When patchy charge makes an air filter leak: six changes

LECTURER: An electret air filter captures particles with permanently charged fibres, and in this one the fibre charge is patchy. We change one condition at a time: the patchiness, the air speed, the mean charge, the number of sheets, the path of the air, and finally the charge needed to repair the damage. Each time you predict whether the penetration P rises or falls, and by how much. P is the number of particles leaving divided by the number entering.

STUDENT: I need a model before I can predict anything.

LECTURER: Take particles of one size, all carrying the same charge, opposite in sign to that of the fibres. Divide the sheet into parallel regions that receive the same particle concentration and exchange no air inside the sheet. Equal thin layers of a region remove equal fractions of what reaches them, so a region transmits exp(−K). Its exponent is

K = B + A q.

B is mechanical capture, taken to be the same everywhere and independent of air speed. A q is electrical capture, where q is the local fibre charge divided by its mean. We take electrical capture as proportional to charge and to residence time, so A is proportional to mean charge and inversely proportional to air speed. Until I say otherwise, the speed is the same in every region.

STUDENT: And the numbers?

LECTURER: It is a model filter with assumed values B = 1 and A = 8. Let q be Gaussian with mean 1 and an assumed standard deviation r = 0.1. Then K has mean ⟨K⟩ = A + B = 9 and standard deviation s = rA = 0.800. Angle brackets mean an average weighted by air flow.

CHANGE 1: THE CHARGE BECOMES PATCHIER

LECTURER: Keep the mean charge and double its relative spread r. What happens to P?

STUDENT: Nothing, I'd say. The strong patches make up for the weak ones.

LECTURER: Test that on two regions with equal flow, one with exponent ⟨K⟩ − s and the other with ⟨K⟩ + s. What do they transmit together?

STUDENT: The average is exp(−⟨K⟩) times [exp(s) + exp(−s)]/2, which is exp(−⟨K⟩) cosh s. That exceeds exp(−⟨K⟩) for any nonzero s. So the weak patch adds more particles than the strong one takes away. But you chose two convenient regions.

LECTURER: Then take any distribution with a finite mean. Write K = ⟨K⟩ + x, so ⟨x⟩ = 0. The curve exp(−x) lies above its tangent 1 − x, except at x = 0 where they touch. Averaging exp(−x) ≥ 1 − x gives ⟨exp(−x)⟩ ≥ 1, hence

P = ⟨exp(−K)⟩ ≥ exp(−⟨K⟩).

This is Jensen's inequality for the exponential. Equality requires the same K for all the air.

STUDENT: That tells me a patchy filter leaks more than a uniform one. It doesn't tell me how much more.

LECTURER: For Gaussian x, the average contains exp(−x) exp[−x²/(2s²)]. Complete the square:

−x − x²/(2s²) = −(x + s²)²/(2s²) + s²/2.

The shifted Gaussian has the same area as the original one, so

P = exp(−⟨K⟩ + s²/2).

STUDENT: Does s have to be small for that?

LECTURER: Not for a full Gaussian. Smallness is needed when the shape is something else. Expanding exp(−x) then gives ⟨exp(−x)⟩ = 1 + s²/2 plus higher moments, and the same s²/2 appears in ln P to second order.

STUDENT: So the penalty factor, P divided by exp(−⟨K⟩), is exp(s²/2). Doubling r doubles s and makes the penalty exponent four times as large. P should rise by exp(3s²/2).

LECTURER: Now the calculation. A uniform filter would transmit 1.23 × 10⁻⁴. The original patchy one transmits 1.70 × 10⁻⁴, a penalty factor of 1.38. With doubled spread P is 4.44 × 10⁻⁴, and the penalty factor is 3.60. The change has multiplied P by 2.61.

STUDENT: I object to the Gaussian. It contains regions with negative q, and you said the fibres have one sign of charge.

LECTURER: The completed square tells us how much they matter. Among transmitted particles, K is centred at ⟨K⟩ − s² instead of ⟨K⟩. Dividing the shift by A, their q is centred at 1 − r²A, still with standard deviation r. For the doubled spread, the part of this distribution below q = 0 is a fraction 3.37 × 10⁻⁴ of the transmitted particles. That is less than one in a thousand, so we can keep the Gaussian for this change.

CHANGE 2: THE AIR SLOWS DOWN

LECTURER: Return to the original spread and halve the air speed everywhere.

STUDENT: The residence time doubles, so A doubles. P falls by a factor exp(A).

LECTURER: What happens to s?

STUDENT: It is rA, so it doubles as well. The patchiness of the charge is the same, but the patchiness of K has grown. The mean exponent gains A, while the penalty exponent goes from s²/2 to 4s²/2. So

ln(P_new/P_old) = −A + 3s²/2.

P still falls, but less than I first said.

LECTURER: By calculation, P falls to 1.49 × 10⁻⁷. It is divided by 1140, whereas a uniform filter would have its penetration divided by 2980. Slowing the air helps both filters, and it helps the patchy one less.

STUDENT: Then I have caught your formula. The benefit grows as A and the penalty as A². If I keep slowing the air, the penalty must win, and slower air will leak more. That is absurd.

LECTURER: Find the turning point.

STUDENT: The exponent is −B − A + r²A²/2. Its derivative with respect to A is −1 + r²A, which vanishes at A = 1/r² = 100.

LECTURER: And where is the charge of the regions that supply the transmitted particles?

STUDENT: Centred at 1 − r²A, which is zero at the turning point. So half the transmitted particles come from regions with negative q, which don't exist in this filter.

LECTURER: That resolves the absurdity. If q is nowhere negative, exp(−Aq) cannot increase with A in any region, so P cannot increase either. The turn belongs to the Gaussian tail.

STUDENT: Can you show me a distribution without that tail?

LECTURER: Take a gamma distribution for q, which has positive values only, with the same mean 1 and variance r². Its average is

⟨exp(−Aq)⟩ = (1 + r²A)^(−1/r²).

The logarithm has derivative −1/(1 + r²A), which is negative for every positive A. At the original speed this shape gives a penalty factor of 1.36 against 1.38 for the Gaussian. At half speed it gives 3.18 against 3.60. Below the turning point A = 1/r², P falls as A grows for both shapes, but their penalty factors differ by a larger ratio at half speed than at the original speed.

A increases to the right in the figure, which shows P for both shapes at fixed B = 1 and r = 0.1, together with a uniform filter of the same B. The Gaussian curve turns upward at A = 100, while the gamma curve keeps falling. Both patchy filters leak more than the uniform one.

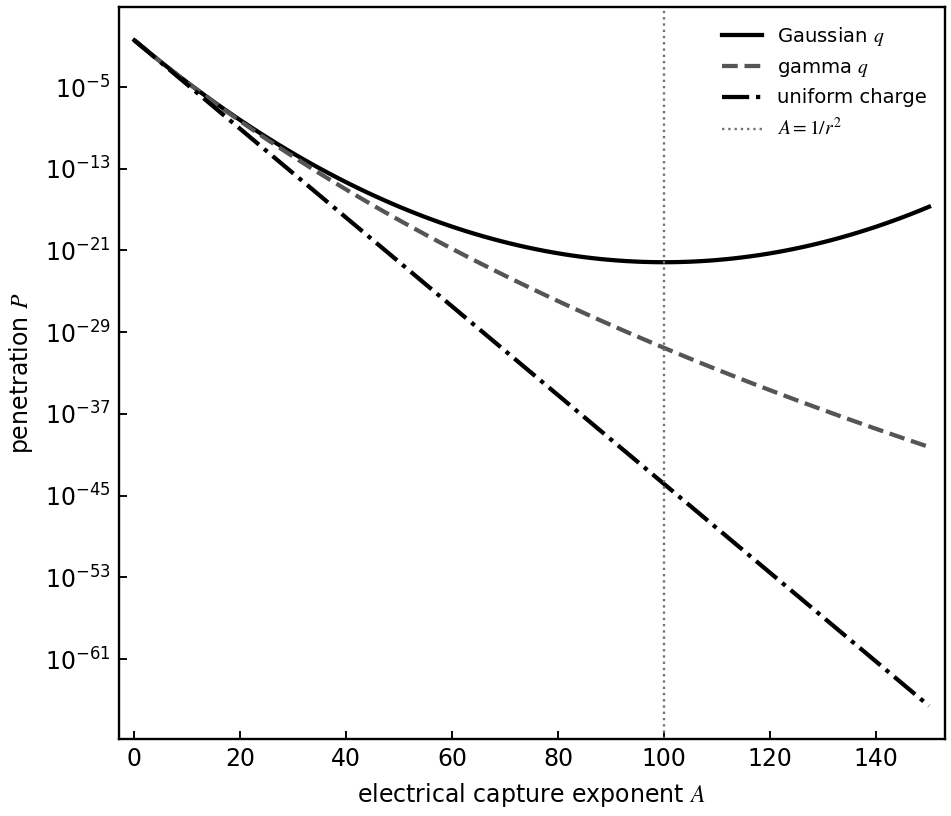

CHANGE 3: THE FIBRES LOSE CHARGE

LECTURER: Restore the speed. Now every fibre loses half its charge. Predict P, and predict the penalty factor separately.

STUDENT: A is halved, so P rises. The pattern q is unchanged because every region loses the same fraction. Therefore s = rA is halved too, and the penalty exponent drops to a quarter of its value. The filter gets worse while its patchiness matters less.

LECTURER: And the size?

STUDENT: The mean exponent drops by A/2, which alone multiplies P by exp(A/2). The penalty exponent drops by 3/4 of s²/2, which is 3s²/8. Together,

ln(P_new/P_old) = A/2 − 3s²/8.

LECTURER: P rises to 0.00730, which is 42.9 times the original. A uniform filter would have suffered a factor of 54.6. The penalty factor itself falls from 1.38 to 1.08.

STUDENT: So the patchy filter is less sensitive to charge loss. Does that make patchiness an advantage?

LECTURER: Compare the two penetrations at the same mean charge. Jensen's inequality puts the patchy filter above the uniform one before the loss and after it. The ratio between them shrinks, but it stays above 1.

CHANGE 4: A SECOND SHEET

LECTURER: Restore the charge and put an identical sheet behind the first.

STUDENT: P falls to P². Two identical filters in series, two identical factors.

LECTURER: Where did you assume that the second sheet receives a uniform concentration?

STUDENT: I didn't notice that I had. If the sheets touch and their patterns are aligned, air from a weak patch enters another weak patch. Each region transmits [exp(−K)]², and I have to average that. The mean exponent doubles, and so does the standard deviation:

P_aligned = exp(−2⟨K⟩ + 2s²).

LECTURER: Now leave a gap in which the air mixes completely.

STUDENT: Then the second sheet does receive a uniform concentration, and my first answer holds:

P_mixed = P² = exp(−2⟨K⟩ + s²).

So the aligned pair leaks more, by a factor exp(s²). But what if there is no gap and the two patterns are simply independent?

LECTURER: The average of a product of independent factors is the product of their averages, so you get P² again. There is a better arrangement still. Suppose the second sheet has charge 2 − q wherever the first has q.

STUDENT: Then the two exponents add up to 2(A + B) in every region. All the air has the same total exponent, and the penalty disappears:

P_complementary = exp(−2⟨K⟩).

LECTURER: The calculated penetrations are:

Aligned: 5.48 × 10⁻⁸
Mixed or independent: 2.89 × 10⁻⁸
Complementary: 1.52 × 10⁻⁸

Each step down this list divides P by the same factor exp(s²) = 1.90. The total charge is the same in all three cases.

CHANGE 5: THE AIR PREFERS THE WEAK PATCHES

LECTURER: Back to one sheet, with a simpler pattern. Half the area has q = 1 − r and the other half has q = 1 + r. At uniform speed the penalty factor is cosh s, or 1.34. Now an inlet duct sends more air through the weak half. The local speed, relative to its area mean, becomes 1 + δ in the weak half and 1 − δ in the strong half, with an assumed δ = 0.1. The total flow is unchanged.

STUDENT: The weak half now has more air and less time to clean it. P rises. I suppose the mean exponent has dropped.

LECTURER: Check the mean. The local exponent is B + Aq/v, where v is the relative speed, and the flow weights are (1 + δ)/2 and (1 − δ)/2.

STUDENT: The weight contains v and the electrical exponent contains 1/v, so they cancel. The electrical part averages to A[(1 − r) + (1 + r)]/2 = A. The flow-weighted mean is still A + B!

LECTURER: So the rise comes from the spread alone. Find the deviations from the mean.

STUDENT: In the weak half x = −A(r + δ)/(1 + δ), and in the strong half x = +A(r + δ)/(1 − δ). With δ equal to r, the numerator doubles. If I ignore δ beside 1, the penalty factor goes from cosh(rA) to cosh(2rA), so P should rise by about 1.93.

LECTURER: Now keep the δ you ignored. The penalty factor is

[(1 + δ)/2] exp[A(r + δ)/(1 + δ)] + [(1 − δ)/2] exp[−A(r + δ)/(1 − δ)] = 2.43.

P has risen by a factor of 1.82.

STUDENT: Could I have used the area average of K in place of the flow-weighted one?

LECTURER: It is a different number. The area average is B + A(1 + rδ)/(1 − δ²) = 9.16, while the flow-weighted mean is 9. Particles are carried by the air, so both the penetration and the mean in the inequality take flow weights.

STUDENT: What if the duct favours the strong half instead?

LECTURER: Set δ = −r. Both deviations contain r + δ, so both vanish. The speed now follows the charge, every region has the same exponent, and the penalty factor is 1. The charge is as patchy as before, but K is uniform.

CHANGE 6: BUYING BACK THE LOSS

LECTURER: Last one. Go back to the Gaussian pattern and uniform speed. By how much must the mean charge rise, at fixed r, for the patchy filter to match a uniform filter with the original A?

STUDENT: The penalty costs s²/2 in the exponent. I add that much to A, which is a fraction (s²/2)/A = r²A/2, or 4 percent.

LECTURER: Does the added charge leave s alone?

STUDENT: No. It multiplies the deviations as well, so I need slightly more. The new value A′ must satisfy

A′ − r²A′²/2 = A.

The quadratic gives

A′ = [1 − √(1 − 2r²A)]/r².

I take the minus sign because the other root lies beyond the turning point 1/r², where the Gaussian tail took over.

LECTURER: With our values A′ = 8.35, so the mean charge must rise by 4.36 percent. The solution requires 2r²A ≤ 1, which holds here.

STUDENT: Then my rule for all six changes is to ask two questions: what happens to the flow-weighted mean of K, and what happens to its spread?

LECTURER: Yes. A higher mean lowers P through exp(−⟨K⟩), and a wider Gaussian spread raises it through exp(s²/2). Slower air and added charge do both at once, which is why their benefit is smaller than the mean alone predicts.